# Fine structure of a hadronic atom: spin 0 and anomalous spin 1/2

## Premises

**The system.** A point particle of mass $m$ and charge $q=-e$ is bound to a spinless point nucleus of charge $Ze$. The nucleus is infinitely heavy, so it acts as a fixed source and no reduced mass enters. The levels are those of the particle in the Coulomb field of this source: the model contains no strong interaction, no vacuum polarisation and no atomic electrons. In units with $\hbar=c=1$, and with $\alpha$ the fine-structure constant, the potential energy is

$$V(r)=-\frac{a}{r},\qquad a=Z\alpha .$$

The energy $E$ includes the rest energy, $W=E-m$, and a bound state has $|E|<m$. The momentum is $\mathbf p=-i\nabla$ and the orbital angular momentum is $\mathbf L=\mathbf r\times\mathbf p$, with quantum number $l$. A prime on a function of $r$ means $d/dr$.

**The two wave equations.** A particle of spin 0 is taken to obey the Klein–Gordon equation,

$$(E-V)^2\phi=(p^2+m^2)\,\phi. \tag{1}$$

A particle of spin 1/2 is taken to obey the Dirac equation with a Pauli term,

$$\Big(i\gamma^\mu D_\mu-m-\frac{\kappa q}{4m}\,\sigma^{\mu\nu}F_{\mu\nu}\Big)\psi=0. \tag{2}$$

The metric is $(+,-,-,-)$, with $D_\mu=\partial_\mu+iqA_\mu$, $F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu$ and $\sigma^{\mu\nu}=\frac i2[\gamma^\mu,\gamma^\nu]$. The nucleus supplies $qA^0=V$ and $\mathbf A=0$. The anomaly $\kappa$ is a real constant.

**The range.** Equation (1) is solved in closed form for $0<a<l+\frac12$, with the condition that $\phi$ and $V\phi$ be square-integrable. Equation (2) is solved for $l\ge1$ through order $ma^4$, by perturbation theory in small $a$ at fixed quantum numbers and fixed $\kappa$.

## Spin 0

**Why the equation keeps the Coulomb form.** Put $\phi=Y_{lm_l}\,u(r)/r$, so that $p^2$ acts on $u$ as $-d^2/dr^2+l(l+1)/r^2$. The square on the left of (1) is $E^2+2Ea/r+a^2/r^2$, and therefore

$$u''+\Big[E^2-m^2+\frac{2Ea}{r}-\frac{l(l+1)-a^2}{r^2}\Big]u=0. \tag{3}$$

The term $V^2$ has the same dependence on $r$ as the centrifugal term and the opposite sign. It can be absorbed by writing $l(l+1)-a^2=\lambda(\lambda+1)$. Adding $\frac14$ to both sides completes the squares, $(\lambda+\frac12)^2=(l+\frac12)^2-a^2$, so the two candidates are

$$\lambda=-\tfrac12\pm w,\qquad w=\sqrt{(l+\tfrac12)^2-a^2}. \tag{4}$$

The premise $a<l+\frac12$ makes $w$ real and positive. The angular function is still $Y_{lm_l}$ with integer $l$; the number $\lambda$ belongs to the radial equation.

**Which root is kept.** Near the origin the coefficient of $1/r^2$ in (3) fixes the exponents, and $u\propto r^{\lambda+1}=r^{1/2\pm w}$. The norm of $V\phi$ is $a^2\int u^2r^{-2}\,dr$, whose integrand behaves as $r^{-1\pm2w}$. The integral converges at the origin for the upper sign and diverges for the lower one. Hence $\lambda=w-\frac12$, which tends to $l$ as $a\to0$.

**Where the quantisation comes from.** At large $r$ the solutions of (3) grow or decay as $e^{\pm br}$, up to powers of $r$, with $b=\sqrt{m^2-E^2}$. Define

$$x=2br,\qquad \nu=\frac{Ea}{b}.$$

Division of (3) by $4b^2$ gives

$$\frac{d^2u}{dx^2}+\Big[-\frac14+\frac{\nu}{x}-\frac{\lambda(\lambda+1)}{x^2}\Big]u=0. \tag{5}$$

The substitution $u=x^{\lambda+1}e^{-x/2}f(x)$ removes the constant term and the $1/x^2$ term, leaving

$$x\frac{d^2f}{dx^2}+(2\lambda+2-x)\frac{df}{dx}-(\lambda+1-\nu)f=0 .$$

For a series $f=\sum_k c_kx^k$ with $c_0\ne0$, the coefficient of $x^k$ in this equation vanishes if

$$\frac{c_{k+1}}{c_k}=\frac{k+\lambda+1-\nu}{(k+1)(k+2\lambda+2)} .$$

If no numerator is zero, $f$ is a non-terminating confluent hypergeometric series. It then grows as $e^x$ times a power of $x$, and $u$ cannot be normalised. The series must therefore stop at some degree $n_r=0,1,2,\dots$, which requires $\nu=n_r+\lambda+1$. With the principal quantum number defined as $n=n_r+l+1$,

$$\nu=n-l-\tfrac12+\sqrt{(l+\tfrac12)^2-a^2}. \tag{6}$$

**Why the energy is the positive root.** Squaring the definition of $\nu$ gives $E^2a^2=\nu^2(m^2-E^2)$, or $E^2=m^2/(1+a^2/\nu^2)$. The sign is fixed before squaring: $\nu$, $a$ and $b$ are positive, so $E=\nu b/a$ is positive. The spin-0 spectrum is

$$E_{nl}=m\left[1+\frac{a^2}{\Big(n-l-\frac12+\sqrt{(l+\frac12)^2-a^2}\Big)^2}\right]^{-1/2}. \tag{7}$$

**The two sources of the fourth-order term.** Both square roots in (7) have to be expanded. The inner one gives

$$\nu=n-\frac{a^2}{2l+1}+O(a^4),\qquad \frac1{\nu^2}=\frac1{n^2}+\frac{2a^2}{n^3(2l+1)}+O(a^4).$$

The outer one gives

$$\frac{E_{nl}}{m}=1-\frac{a^2}{2\nu^2}+\frac{3a^4}{8\nu^4}+O(a^6).$$

The second term must carry the correction to $1/\nu^2$, which contributes $-a^4/[n^3(2l+1)]$. The third term is already of fourth order, so $\nu=n$ may be put in it, and it contributes $3a^4/(8n^4)$. Together,

$$E_{nl}=m+W_0+E^{(4)}_{nl}+O(ma^6),\qquad W_0=-\frac{ma^2}{2n^2},$$

$$E^{(4)}_{nl}=-\frac{ma^4}{2n^4}\left[\frac{n}{l+\frac12}-\frac34\right]. \tag{8}$$

**What fine structure means without spin.** Each pair $(n,l)$ is a single level of $2l+1$ states. The fine structure is the dependence on $l$ at fixed $n$, and by (8) neighbouring levels are separated by

$$E^{(4)}_{n,l+1}-E^{(4)}_{nl}=\frac{2ma^4}{n^3(2l+1)(2l+3)} .$$

The level of lower $l$ is the more strongly bound.

## Spin 1/2

**Why a magnetic anomaly matters in an electric field.** Use the Dirac representation, with Pauli matrices $\boldsymbol\sigma$ and

$$\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \boldsymbol\gamma=\begin{pmatrix}0&\boldsymbol\sigma\\-\boldsymbol\sigma&0\end{pmatrix}.$$

The field tensor contains the electric field $\boldsymbol{\mathcal E}$ and the magnetic field $\mathbf B$ as $F_{0i}=\mathcal E_i$ and $F_{ij}=-\epsilon_{ijk}B_k$. Multiplying (2) by $\gamma^0$ brings it to Hamiltonian form, in which the Pauli term is

$$\frac{\kappa q}{4m}\gamma^0\sigma^{\mu\nu}F_{\mu\nu}=\frac{\kappa q}{2m}\begin{pmatrix}-\boldsymbol\sigma\cdot\mathbf B&i\boldsymbol\sigma\cdot\boldsymbol{\mathcal E}\\-i\boldsymbol\sigma\cdot\boldsymbol{\mathcal E}&\boldsymbol\sigma\cdot\mathbf B\end{pmatrix}. \tag{9}$$

The same constant thus multiplies a magnetic coupling on the diagonal and an electric coupling off the diagonal. In the atom $\mathbf B=0$ and $q\boldsymbol{\mathcal E}=-\nabla V$, so the off-diagonal part remains. For upper and lower two-component spinors $\varphi$ and $\chi$, equation (2) becomes

$$(W-V)\varphi=Q^\dagger\chi,\qquad (2m+W-V)\chi=Q\varphi, \tag{10}$$

$$Q=\boldsymbol\sigma\cdot\Big(\mathbf p+\frac{i\kappa}{2m}\nabla V\Big).$$

The label $l$ of a spin-1/2 level refers to the upper spinor $\varphi$.

**What $\kappa$ measures.** To identify the constant, put the particle in a weak magnetic field instead. To lowest order $\chi=\boldsymbol\sigma\cdot(\mathbf p-q\mathbf A)\varphi/2m$. The Pauli identity

$$(\boldsymbol\sigma\cdot\mathbf X)(\boldsymbol\sigma\cdot\mathbf Y)=\mathbf X\cdot\mathbf Y+i\boldsymbol\sigma\cdot(\mathbf X\times\mathbf Y) \tag{11}$$

turns the resulting kinetic operator into $(\mathbf p-q\mathbf A)^2/2m-q\,\boldsymbol\sigma\cdot\mathbf B/2m$. The upper diagonal entry of (9) adds $-\kappa q\,\boldsymbol\sigma\cdot\mathbf B/2m$. The magnetic moment is therefore $(1+\kappa)\,q\boldsymbol\sigma/2m$. Writing it as $g\,q\mathbf S/2m$ with $\mathbf S=\boldsymbol\sigma/2$ gives $g=2(1+\kappa)$, where the magneton is formed with the particle's own charge and mass.

**Which terms belong to order $ma^4$.** Return to the Coulomb field and eliminate $\chi$ from (10):

$$(W-V)\varphi=Q^\dagger\,\frac{1}{2m+W-V}\,Q\,\varphi. \tag{12}$$

The size of the bound state is of order $1/(ma)$. Accordingly $p$ counts as $ma$, both $W$ and $V$ count as $ma^2$, and $\nabla V/m$ counts as $ma^3$. Expand the denominator as

$$\frac1{2m+W-V}=\frac1{2m}-\frac{W-V}{4m^2}+\dots$$

The first term multiplies

$$Q^\dagger Q=p^2+\frac{i\kappa}{2m}\,[\boldsymbol\sigma\cdot\mathbf p,\boldsymbol\sigma\cdot\nabla V]+\frac{\kappa^2}{4m^2}(\nabla V)^2 .$$

After division by $2m$ these three pieces count as $ma^2$, $ma^4$ and $ma^6$, and the last is dropped. The second term of the denominator contributes at order $ma^4$ with $Q$ replaced by $\boldsymbol\sigma\cdot\mathbf p$. Through this order, then,

$$\Big(\frac{p^2}{2m}+V+U\Big)\varphi=W\varphi,$$

$$U=-\frac{\boldsymbol\sigma\cdot\mathbf p\,(W-V)\,\boldsymbol\sigma\cdot\mathbf p}{4m^2}+\frac{i\kappa}{4m^2}[\boldsymbol\sigma\cdot\mathbf p,\boldsymbol\sigma\cdot\nabla V]. \tag{13}$$

The fourth-order energy is consequently linear in $\kappa$, without any assumption that $\kappa$ is small.

**Why the factor is $1+2\kappa$.** For a central potential $\nabla V\times\mathbf p=(V'/r)\,\mathbf L$ and $\nabla V\cdot\mathbf p=-iV'\partial_r$. Since the curl of a gradient vanishes, $\mathbf p\times\nabla V=-\nabla V\times\mathbf p$. Identity (11) then gives the two orderings

$$(\boldsymbol\sigma\cdot\nabla V)(\boldsymbol\sigma\cdot\mathbf p)=-iV'\partial_r+i\frac{V'}{r}\,\boldsymbol\sigma\cdot\mathbf L,$$

$$(\boldsymbol\sigma\cdot\mathbf p)(\boldsymbol\sigma\cdot\nabla V)=-i\nabla^2V-iV'\partial_r-i\frac{V'}{r}\,\boldsymbol\sigma\cdot\mathbf L .$$

In the first term of (13), move the left factor $\boldsymbol\sigma\cdot\mathbf p$ through $W-V$. This produces $(W-V)p^2+i(\boldsymbol\sigma\cdot\nabla V)(\boldsymbol\sigma\cdot\mathbf p)$, which contains one ordering and hence one spin–orbit term. The commutator in (13) contains both orderings. Their spin–orbit terms have opposite signs, so they add in the difference. The result is

$$U=-\frac{(W-V)p^2}{4m^2}+\frac{\kappa\nabla^2V-V'\partial_r}{4m^2}+\frac{1+2\kappa}{4m^2}\,\frac{V'}{r}\,\boldsymbol\sigma\cdot\mathbf L. \tag{14}$$

The magnetic moment is proportional to $1+\kappa$, whereas the spin–orbit coupling is proportional to $1+2\kappa=g-1$.

**Why the unknown $W$ inside $U$ does no harm.** Let $\varphi_0=R(r)\,\Omega$ be a normalised eigenfunction of $p^2/2m+V$ with eigenvalue $W_0$. Here $R$ is real and $\Omega$ is a spinor harmonic with definite $l$, $j$ and $m_j$, where $\mathbf J=\mathbf L+\mathbf S$. The operator (14) commutes with $L^2$, $J^2$ and $J_z$, so it does not mix the degenerate states of this basis. Taking the scalar product of the equation for $\varphi$ with $\varphi_0$ gives

$$(W-W_0)\,\langle\varphi_0|\varphi\rangle=\langle\varphi_0|U|\varphi\rangle .$$

The normalisation of $\varphi$ cancels between the two sides. Since $U$ is already of order $ma^4$, one may put $\varphi=\varphi_0$ and $W=W_0$ on the right, and $\langle\varphi_0|\varphi\rangle=1$ on the left. The fourth-order shift is the mean value $\langle U\rangle$ in the state $\varphi_0$.

**Where $l\ge1$ is needed.** In the first term of (14), use $p^2\varphi_0=2m(W_0-V)\varphi_0$. For the second term, $\nabla^2V=4\pi a\,\delta^3(\mathbf r)$ gives $\langle\nabla^2V\rangle=aR(0)^2$, and $V'=a/r^2$ gives

$$-\langle V'\partial_r\rangle=-a\int_0^\infty RR'\,dr=\tfrac12aR(0)^2 .$$

The second term therefore has the mean value $(1+2\kappa)\,aR(0)^2/8m^2$. Because $R\propto r^l$ near the origin, it vanishes for $l\ge1$, and there remains

$$\langle U\rangle=-\frac{\langle(W_0-V)^2\rangle}{2m}+\frac{(1+2\kappa)\,a}{4m^2}\,\langle r^{-3}\rangle\,\langle\boldsymbol\sigma\cdot\mathbf L\rangle. \tag{15}$$

**The three radial averages.** The function $u=rR$ obeys

$$-\frac{u''}{2m}+V_{\rm eff}\,u=W_0u,\qquad V_{\rm eff}=\frac{l(l+1)}{2mr^2}-\frac ar .$$

This is (5) with $\lambda=l$, $b=\sqrt{-2mW_0}$ and $\nu=ma/b$. The series argument gives $W_0=-ma^2/[2(n_r+l+1)^2]$, the same $W_0$ as in (8), and it holds for real positive $l$ as well. The Hellmann–Feynman theorem equates the derivative of an eigenvalue to the mean derivative of the Hamiltonian. Applied to $a$, and to $l$ at fixed $n_r$, it gives

$$-\langle r^{-1}\rangle=-\frac{ma}{n^2},\qquad \frac{2l+1}{2m}\langle r^{-2}\rangle=\frac{ma^2}{n^3}.$$

For the third average, multiply the radial equation by $u'$ and integrate by parts. The boundary terms behave as $r^{2l}$ at the origin and vanish for $l\ge1$, leaving $\langle V_{\rm eff}'\rangle=0$. This says that $a\langle r^{-2}\rangle=l(l+1)\langle r^{-3}\rangle/m$. Hence

$$\langle r^{-1}\rangle=\frac{ma}{n^2},\qquad \langle r^{-2}\rangle=\frac{m^2a^2}{n^3(l+\frac12)},\qquad \langle r^{-3}\rangle=\frac{m^3a^3}{n^3\,l(l+\frac12)(l+1)}. \tag{16}$$

**The spin-independent part is the Klein–Gordon term.** Expand the square in (15) as $W_0^2+2W_0a/r+a^2/r^2$ and insert (16):

$$-\frac{\langle(W_0-V)^2\rangle}{2m}=-\frac{ma^4}{2}\left[\frac1{4n^4}-\frac1{n^4}+\frac1{n^3(l+\frac12)}\right]=E^{(4)}_{nl}.$$

This is the term (8), reached here without the closed formula (7). For $l\ge1$ and equal masses, the whole difference between spin 1/2 and spin 0 at order $ma^4$ is the spin–orbit term of (15).

**The doublet.** Squaring $\mathbf J=\mathbf L+\boldsymbol\sigma/2$ gives $\boldsymbol\sigma\cdot\mathbf L=j(j+1)-l(l+1)-\frac34$. This equals $l$ for $j=l+\frac12$ and $-(l+1)$ for $j=l-\frac12$. The two values differ by $2l+1$, which cancels the factor $l+\frac12$ in $\langle r^{-3}\rangle$ and leaves a factor 2. Through order $ma^4$ the levels are

$$E_{n,l,\,j=l+1/2}=m+W_0+E^{(4)}_{nl}+\frac{l}{2l+1}\,\Delta_{nl},$$

$$E_{n,l,\,j=l-1/2}=m+W_0+E^{(4)}_{nl}-\frac{l+1}{2l+1}\,\Delta_{nl}, \tag{17}$$

with the splitting

$$\boxed{\;\Delta_{nl}=(1+2\kappa)\,\frac{m\,(Z\alpha)^4}{2n^3\,l(l+1)}\;} \tag{18}$$

The level of larger $j$ lies higher for $\kappa>-\frac12$ and lower for $\kappa<-\frac12$. At $\kappa=-\frac12$, that is $g=1$, the doublet closes at this order.

**In what sense the doublet splits about the spin-0 level.** The two displacements in (17) are unequal, and so are the numbers of states, $2j+1=2l+2$ and $2l$. Their weighted sum is

$$(2l+2)\,\frac{l}{2l+1}\,\Delta_{nl}-2l\,\frac{l+1}{2l+1}\,\Delta_{nl}=0 .$$

The Klein–Gordon level is thus the centre of gravity of the doublet, with weights $2j+1$, for every $\kappa$.

## Two checks and a consequence

**The case $\kappa=0$.** For $j=l+\frac12$, the terms of (17) proportional to $ma^4/n^3$ combine as

$$-\frac1{2l+1}+\frac1{2(2l+1)(l+1)}=-\frac1{2(l+1)} .$$

For $j=l-\frac12$ they combine as

$$-\frac1{2l+1}-\frac1{2l(2l+1)}=-\frac1{2l} .$$

Both equal $-1/(2j+1)$. The fourth-order energy is then (8) with $j$ in place of $l$, which is the Dirac fine-structure term, and levels of equal $n$ and $j$ coincide. The anomaly removes this degeneracy. For $j\ge\frac32$, subtracting the parts of (17) proportional to $\kappa$ gives

$$E_{n,\,l=j-1/2,\,j}-E_{n,\,l=j+1/2,\,j}=\frac{\kappa\,ma^4}{n^3\,j(j+1)} .$$

**The coefficient of $\kappa$ without expanding in $a$.** Take the state with $n=l+1$ and $j=l+\frac12$, and write $\varphi=(G/r)\,\Omega$ and $\chi=-i(F/r)\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega$. Identity (11) gives $\boldsymbol\sigma\cdot\mathbf p=-i\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$. The spinor $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega$ has the same $j$ as $\Omega$ and opposite parity, so its orbital number is $l+1$ and $\boldsymbol\sigma\cdot\mathbf L=-(l+2)$ on it. Equations (10) become

$$(E+m-V)F=G'-\frac nrG-\frac{\kappa V'}{2m}G,$$

$$(E-m-V)G=-F'-\frac nrF-\frac{\kappa V'}{2m}F .$$

For $\kappa=0$, try $G=r^se^{-br}$ and $F=-\rho G$. The constant terms give $b=\rho(m+E)$ and $m-E=\rho b$. The $1/r$ terms give $\rho a=n-s$ and $a=\rho(n+s)$. The solution with $s>0$ is

$$s=\sqrt{n^2-a^2},\qquad \rho=\frac{a}{n+s},\qquad E=\frac{ms}{n},\qquad b=\frac{ma}{n}.$$

The anomaly couples $G$ and $F$ through $-\kappa V'/2m$, so the shift to first order in $\kappa$ is

$$\delta E=-\frac{\kappa}{m}\,\frac{\int V'GF\,dr}{\int(G^2+F^2)\,dr}=\frac{\kappa a}{m}\,\frac{\rho}{1+\rho^2}\,\frac{2b^2}{s(2s-1)}=\frac{\kappa\,ma^4}{n^3s(2s-1)}. \tag{19}$$

The integrals are gamma functions, convergent for $s>\frac12$, and the last step uses $\rho/(1+\rho^2)=a/2n$. As $a\to0$, the product $s(2s-1)$ tends to $(l+1)(2l+1)$. Equation (19) then agrees with the part of $l\,\Delta_{nl}/(2l+1)$ proportional to $\kappa$, which confirms both the sign and the factor 2 in $1+2\kappa$.

**One line becomes three.** Consider electric-dipole transitions from $(n,l)$ to a lower level $(\bar n,l-1)$ with $l\ge2$. For spin 0 there is one line. For spin 1/2 the rule $|\Delta j|\le1$ forbids $l+\frac12\to l-\frac32$ and allows three components:

- A, from $j=l+\frac12$ to $\bar j=l-\frac12$;
- B, from $j=l-\frac12$ to $\bar j=l-\frac32$;
- C, from $j=l-\frac12$ to $\bar j=l-\frac12$.

Write $\Delta=\Delta_{nl}$ and $\bar\Delta=\Delta_{\bar n,l-1}$. By (17), the offsets from the spin-0 line are

$$\delta_A=\frac{l\,\Delta}{2l+1}-\frac{(l-1)\,\bar\Delta}{2l-1},\qquad \delta_B=\delta_A+\bar\Delta-\Delta,\qquad \delta_C=\delta_A-\Delta. \tag{20}$$

For the intensities, assume that all states of the initial doublet are equally populated. Take the rates at lowest order in $a$, with radial functions and a frequency factor common to the three components. The dipole operator does not act on the spin, and the sum over photon directions and polarisations singles out no axis. The states of the final doublet are then equally fed. The fraction of transitions leaving $j$ is $(2j+1)/[2(2l+1)]$, and the fraction arriving in $\bar j$ is $(2\bar j+1)/[2(2l-1)]$.

Component A carries all that leaves $j=l+\frac12$, component B carries all that arrives in $\bar j=l-\frac32$, and C carries the rest:

$$w_A=\frac{l+1}{2l+1},\qquad w_B=\frac{l-1}{2l-1},\qquad w_C=\frac1{4l^2-1}. \tag{21}$$

The mean photon energy is the mean initial energy minus the mean final energy. Both means carry the weights $2j+1$, so both are Klein–Gordon levels, and $w_A\delta_A+w_B\delta_B+w_C\delta_C=0$.

## Illustration: the 5g–4f line of pionic titanium

**Inputs.** Titanium has $Z$ = 22, so $a$ = 0.1605. The pion is modelled as a spinless point particle with an assumed, rounded rest energy of 140 MeV, bound to a fixed point nucleus. All the numbers below belong to this model. The scale of the fine structure is $ma^4$ = 93.00 keV.

**The levels.** The 5g level has $n=5$, $l=4$, and the 4f level has $n=4$, $l=3$. The remainder in the table is the closed formula (7) minus its expansion through order $ma^4$. The last column is the splitting (18) for a spin-1/2 particle of the same mass with $\kappa=0$.

| Level | $W_0$ (keV) | $E^{(4)}_{nl}$ (eV) | Remainder (eV) | $\Delta_{nl}$ at $\kappa=0$ (eV) |
|---|---|---|---|---|
| 5g | -72.166 | -26.87 | -0.017 | 18.60 |
| 4f | -112.760 | -71.36 | -0.077 | 60.55 |

**The spin-0 line.** The lowest-order transition energy is 40.594 keV. The fourth-order terms add 44.49 eV and the remainders add 0.06 eV, so (7) gives a single line at 40.638 keV. The line 5f–4d has the same lowest-order energy, but by (7) it lies 59.6 eV higher. This interval is the spin-0 fine structure, due to the dependence on $l$.

**The same line with spin 1/2.** Give the particle spin 1/2 at the same mass and charge, first with $\kappa=0$ and then with an assumed anomaly $\kappa$ = 1. Equations (20) and (21) with $l=4$ give the following offsets from the spin-0 line.

| Component | Weight | Offset at $\kappa=0$ (eV) | Offset at $\kappa$ = 1 (eV) |
|---|---|---|---|
| A: $5g_{9/2}\to4f_{7/2}$ | 5/9 | -17.7 | -53.0 |
| B: $5g_{7/2}\to4f_{5/2}$ | 3/7 | 24.3 | 72.8 |
| C: $5g_{7/2}\to4f_{7/2}$ | 1/63 | -36.3 | -108.8 |

In both columns the weighted mean is zero, and the two strong components A and B lie on opposite sides of the spin-0 line. Their separation is $\delta_B-\delta_A=\Delta_{4f}-\Delta_{5g}$, which is 41.9 eV at $\kappa=0$ and 125.8 eV at $\kappa$ = 1. Through order $m(Z\alpha)^4$, the centre of gravity of the 5g–4f line is therefore the same for spin 0 and spin 1/2, while the separation of its spin-1/2 components is proportional to $1+2\kappa$.

The plot below shows the offsets (20) of the three 5g–4f components against $\kappa$, for $Z$ = 22 and a rest energy of 140 MeV. The three straight lines meet on the spin-0 line at $\kappa=-\frac12$, where both doublets close at this order, and their order is reversed below that value. At every other $\kappa$ the strong components A and B lie on opposite sides of the spin-0 line, and the weak component C lies farthest from it.

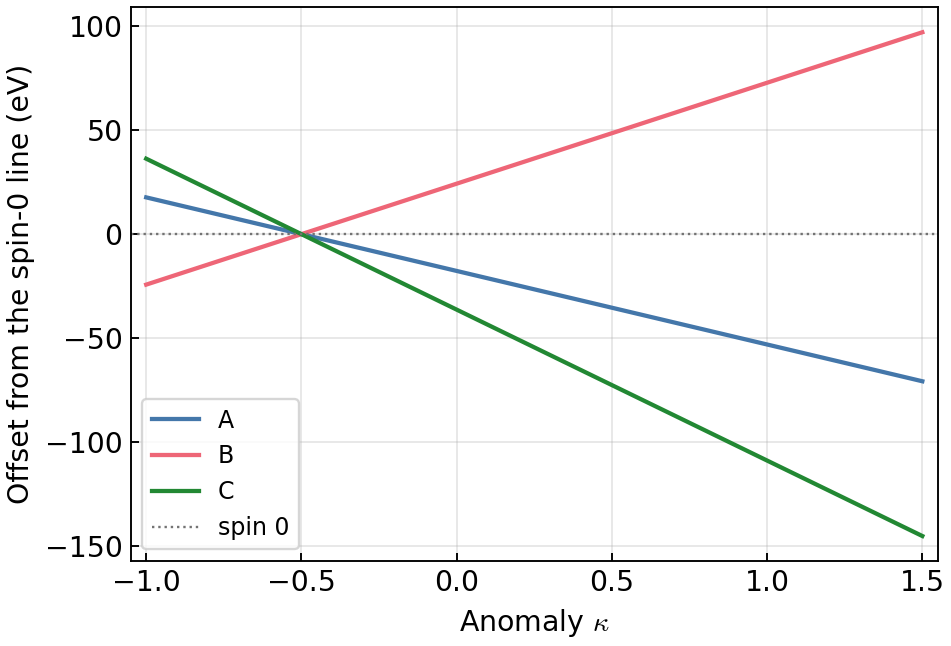

